# The Jacobi–Davidson correction equation as a Newton step

I seek an eigenpair $Hu=\lambda u$, $\|u\|=1$, of a complex $n\times n$ matrix $H$. Energies are measured in a fixed unit, the norm is Euclidean, and a dagger denotes the conjugate transpose. An eigenvalue is simple if its algebraic multiplicity is one. For a trial unit vector $x$ I define

$$\theta=x^\dagger Hx,\qquad r=(H-\theta)x,\qquad P=1-xx^\dagger ,$$

so that $x^\dagger r=0$. I measure the error of $x$ by the angle $\varphi<\pi/2$ in

$$x=u\cos\varphi+w\sin\varphi ,$$

where $w$ is a unit vector orthogonal to $u$ and the phase of $u$ is chosen to make $u^\dagger x$ positive.

## Problem 1. The Newton step

Write $H(x+t)=E(x+t)$ with $x^\dagger t=0$ as an equation for $t$ alone, and take one Newton step from $t=0$.

**Solution.** Multiplying by $x^\dagger$, I get

$$E=\theta+x^\dagger Ht. \tag{1}$$

Multiplying by $P$ instead, I get $r+PHt=Et$. Let $M$ be the operator $P(H-\theta)P$ restricted to the space orthogonal to $x$. Eliminating $E$ leaves

$$F(t)\equiv r+Mt-(x^\dagger Ht)\,t=0. \tag{2}$$

The last term is quadratic in $t$, so $F(0)=-(-r)=r$ and the Jacobian at $t=0$ is $M$. The Newton step therefore solves

$$(1-xx^\dagger)(H-\theta)(1-xx^\dagger)\,t=-r,\qquad x^\dagger t=0. \tag{3}$$

This is the Jacobi–Davidson correction equation. The iteration I study solves (3), sets $x'=(x+t)/\|x+t\|$, and repeats with $\theta$, $r$ and $P$ recomputed from $x'$.

## Problem 2. The solution in closed form

Solve (3) when $H-\theta$ and $M$ are nonsingular.

**Solution.** Equation (3) says that $(H-\theta)t+r$ is parallel to $x$:

$$(H-\theta)t=-r+ax .$$

I apply $(H-\theta)^{-1}$, which turns $r$ into $x$, and fix $a$ by $x^\dagger t=0$:

$$t=-x+a\,(H-\theta)^{-1}x,\qquad a=\frac{1}{x^\dagger(H-\theta)^{-1}x}. \tag{4}$$

To see that the denominator is nonzero, I use an orthonormal basis whose first vector is $x$. In it

$$H-\theta=\begin{pmatrix}0&s^\dagger\\ r&M\end{pmatrix}, \tag{5}$$

where $s=PH^\dagger x$, and $r$ and $s$ stand for their components orthogonal to $x$. Cramer's rule for the first diagonal element of the inverse gives $x^\dagger(H-\theta)^{-1}x=\det M/\det(H-\theta)\neq0$.

By (4), $x+t$ is parallel to $(H-\theta)^{-1}x$, so the Newton step is a step of Rayleigh quotient iteration. Without the projectors and the constraint, $(H-\theta)t=-r$ would give $t=-x$ and hence $x+t=0$.

## Problem 3. The projected operator near convergence

Show that $M^{-1}$ stays bounded as $x\to u$ if $\lambda$ is simple, although $H-\theta$ becomes singular.

**Solution.** At $x=u$ I have $\theta=\lambda$ and $r=0$, so (5) is block triangular. The eigenvalues of $M$ are then $\lambda_j-\lambda$, where $\lambda_j$ runs over the other $n-1$ eigenvalues of $H$. None vanishes if $\lambda$ is simple.

For nearby $x$ I consider

$$\tilde M=P(H-\theta)P+xx^\dagger .$$

It acts as the identity on $x$ and as $M$ orthogonally to $x$, so $\det\tilde M=\det M$, and (3) is equivalent to $\tilde Mt=-r$. It depends continuously on $x$ and is invertible at $x=u$. Hence there is a constant $K$ with $\|M^{-1}\|\le K$ for all sufficiently small $\varphi$.

For Hermitian $H$ the operator $M$ is Hermitian too. The smallest modulus $\sigma=1/\|M^{-1}\|$ of its eigenvalues then tends to the gap

$$\gamma=\min_j|\lambda_j-\lambda| ,$$

while the eigenvalue $\lambda-\theta$ of $H-\theta$ tends to zero.

## Problem 4. The order of convergence

For simple $\lambda$ and small $\varphi$, bound the angle $\varphi'$ between $x'$ and $u$.

**Solution.** The correction that reaches the eigenvector is $t_*=u/\cos\varphi-x$. It is orthogonal to $x$ and has norm $\tan\varphi$. By (1) and (2) it obeys $Mt_*=-r+(\lambda-\theta)t_*$. Subtracting this from $Mt=-r$, I find

$$t-t_*=(\theta-\lambda)\,M^{-1}t_* .$$

The distance of $x+t$ from the line through $u$ is at most $\|t-t_*\|$, and $\|x+t\|\ge1$. Therefore

$$\sin\varphi'\le K\,|\theta-\lambda|\tan\varphi . \tag{6}$$

It remains to find the error of the Rayleigh quotient. Since $(H-\lambda)u=0$,

$$\theta-\lambda=\sin\varphi\cos\varphi\;u^\dagger(H-\lambda)w+\sin^2\varphi\;w^\dagger(H-\lambda)w . \tag{7}$$

For general $H$ this is $O(\varphi)$, and (6) gives $\varphi'=O(\varphi^2)$: convergence is at least quadratic. For Hermitian $H$ I also have $u^\dagger(H-\lambda)=0$. The first term of (7) drops out and $\varphi'=O(\varphi^3)$: convergence is at least cubic.

## Problem 5. Sharpness and a gap bound

Show that both orders are attained, and bound the Hermitian step in terms of $\gamma$.

**Solution.** With real $b$, real $g\neq0$ and $\tau=\tan\varphi$, I take

$$H=\begin{pmatrix}0&b\\0&g\end{pmatrix},\qquad u=\begin{pmatrix}1\\0\end{pmatrix},\qquad x\propto\begin{pmatrix}1\\ \tau\end{pmatrix}.$$

Then $\lambda=0$ and $\theta=(b\tau+g\tau^2)/(1+\tau^2)$. By (4), the ratio of the second component of $x'$ to the first is

$$\tau'=\frac{\theta\tau}{b\tau-g+\theta}=-\frac{\tau^2(b+g\tau)}{g-2b\tau-b\tau^3}.$$

For $b\ne0$ the leading term is $-(b/g)\tau^2$. For $b=0$ the matrix is Hermitian and $\tau'=-\tau^3$.

The error after one step, $\tan\varphi'=|\tau'|$, is plotted against $\tan\varphi=\tau$ on logarithmic axes for three values of $b/g$. The Hermitian line has slope 3, while the curve for $b/g=1$ has slope 2 at small $\tau$. The nearly Hermitian matrix with $b/g$ equal to 0.01 stays close to the cubic line for $\tau\gg b/g$ and crosses over to quadratic convergence once $\tau$ falls below $b/g$.

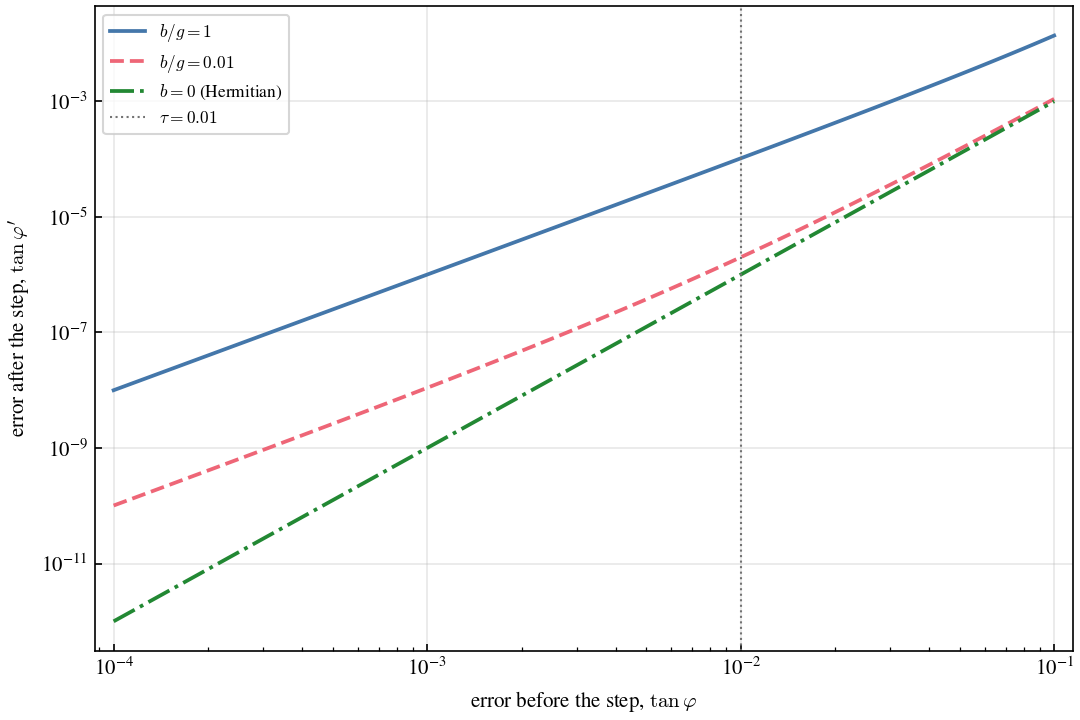

For any Hermitian $H$, the operator $(H-\theta)^{-1}$ divides $u$ by $\lambda-\theta$ and keeps $w$ orthogonal to $u$. Since $|\lambda_j-\theta|\ge\gamma-|\theta-\lambda|$, I obtain, for $0<|\theta-\lambda|<\gamma$ and nonsingular $M$,

$$\tan\varphi'=|\theta-\lambda|\,\|(H-\theta)^{-1}w\|\tan\varphi\le\frac{|\theta-\lambda|}{\gamma-|\theta-\lambda|}\tan\varphi . \tag{8}$$

## Problem 6. Finite elements

Carry (3) over to the one-dimensional Kohn–Sham equation $-\tfrac12\psi''+v\psi=E\psi$. The effective potential $v(z)$ is held fixed, and $\psi$ vanishes at both ends of an interval.

**Solution.** I expand $\psi$ in piecewise linear hat functions on a uniform mesh of spacing $h$, with values $c_i$ at the interior nodes. On each element I replace $v$ by its midpoint value $v_{i+1/2}$. Over one element, the square of a hat function integrates to $h/3$, the product of the two hat functions integrates to $h/6$, and the slopes are $\pm1/h$. The Galerkin equations are $Ac=ESc$, with real symmetric tridiagonal matrices:

$$S_{ii}=\frac{2h}{3},\qquad S_{i,i+1}=\frac h6,$$

$$A_{ii}=\frac1h+\frac h3\left(v_{i-1/2}+v_{i+1/2}\right),\qquad A_{i,i+1}=-\frac1{2h}+\frac h6\,v_{i+1/2}.$$

The overlap $S$ is positive definite, so I can set $H=S^{-1/2}AS^{-1/2}$, $x=S^{1/2}c$ and $t=S^{1/2}d$. Then $c^\dagger Sc=1$ and $\theta=c^\dagger Ac$. Multiplying (3) by $S^{1/2}$ gives

$$(1-Scc^\dagger)(A-\theta S)(1-cc^\dagger S)\,d=-(A-\theta S)c,\qquad c^\dagger Sd=0, \tag{9}$$

and (4) becomes

$$d=-c+a\,(A-\theta S)^{-1}Sc,\qquad \frac1a=c^\dagger S(A-\theta S)^{-1}Sc. \tag{10}$$

This $H$ is Hermitian, so the cubic order and the bound (8) hold, with angles measured in the inner product defined by $S$.

## Problem 7. Cubic order in a gated channel

A model semiconductor channel has hard walls, an assumed thickness $L$ of 5 nm, an assumed effective mass $m^*$ of 0.2 electron masses and an assumed uniform field $\mathcal E$ of 0.02 V/nm. Start from the lowest zero-field orbital. How does the error after one step depend on the field?

**Solution.** With lengths in units of $L$ and energies in units of $\hbar^2/(m^*L^2)$, the potential is $v=fz$, where $f=e\mathcal Em^*L^3/\hbar^2$ equals 6.56. At $f=0$ the lowest eigenvector is $c_i\propto\sin\pi z_i$, with $z_i$ the node positions. First-order perturbation theory for a simple eigenvalue gives $\varphi=O(f)$, so Problem 4 gives $\varphi'=O(f^3)$.

With 16 elements I find:

| Field | $\tan\varphi$ | $\tan\varphi'$ |
|---|---|---|
| $\mathcal E$ | 0.0783 | 4.82 × 10⁻⁴ |
| $\mathcal E/2$ | 0.0393 | 6.06 × 10⁻⁵ |

Halving the field divides the starting error by 2.00, close to 2, and the error after one step by 7.95, close to $2^3$.

## Problem 8. The valence orbital of a model LiH molecule

In Hartree atomic units, model LiH on a line, with Li at $z=0$, H at $z=R$ and the fixed Kohn–Sham potential

$$v(z)=-V_{\rm Li}\,\mathrm{sech}^2\frac{z}{\ell_{\rm Li}}-V_{\rm H}\,\mathrm{sech}^2\frac{z-R}{\ell_{\rm H}} .$$

All parameters are assumed. The depths $V_{\rm Li}$ and $V_{\rm H}$ are 4 and 1 hartree, the widths $\ell_{\rm Li}$ and $\ell_{\rm H}$ are 0.5 and 1 bohr, and $R$ is 3 bohr. The interval runs from −3 to 7 bohr and has 30 elements. Four electrons doubly occupy the two lowest orbitals. Find the upper one by iterating (9).

**Solution.** As a reference I diagonalise the pair $(A,S)$. The three lowest eigenvalues of the model are -1.9434, -0.49388476 and 0.1025 hartree. The second is my target $\lambda$. It is simple, with a gap $\gamma$ of 0.5964 hartree.

Because $V_{\rm H}\ell_{\rm H}^2=1$, the function $\mathrm{sech}[(z-R)/\ell_{\rm H}]$ is a bound state of the hydrogen well alone on the infinite line. I start from its values at the interior nodes, normalised with $S$. In each step I solve (9) after adding $Scc^\dagger S$ to its matrix, which is the finite-element form of $\tilde M$.

| Step $k$ | $\theta_k$ (hartree) | $\tan\varphi_k$ | Bound (8) from step $k-1$ | $\sigma_k$ (hartree) |
|---|---|---|---|---|
| 0 | -0.52537160 | 0.183 | – | 0.6260 |
| 1 | -0.49389620 | 0.00493 | 0.0102 | 0.5964 |
| 2 | -0.49388476 | 6.49 × 10⁻⁸ | 9.46 × 10⁻⁸ | 0.5964 |

The first correction agrees with the closed form (10), with $a$ equal to 0.0326 hartree. Both steps obey the bound (8), and the cubic ratios $\tan\varphi_{k+1}/\tan^3\varphi_k$ are 0.81 and 0.54.

The eigenvalue of $H-\theta$ nearest zero falls in modulus from 0.0315 hartree at the start to 1.14 × 10⁻⁵ hartree after one step. The smallest modulus $\sigma_k$ for the projected operator instead approaches the gap $\gamma$. Two Newton steps, each with a nonsingular Jacobian, thus bring the error $\tan\varphi$ of the model's valence orbital from 0.183 to 6.49 × 10⁻⁸.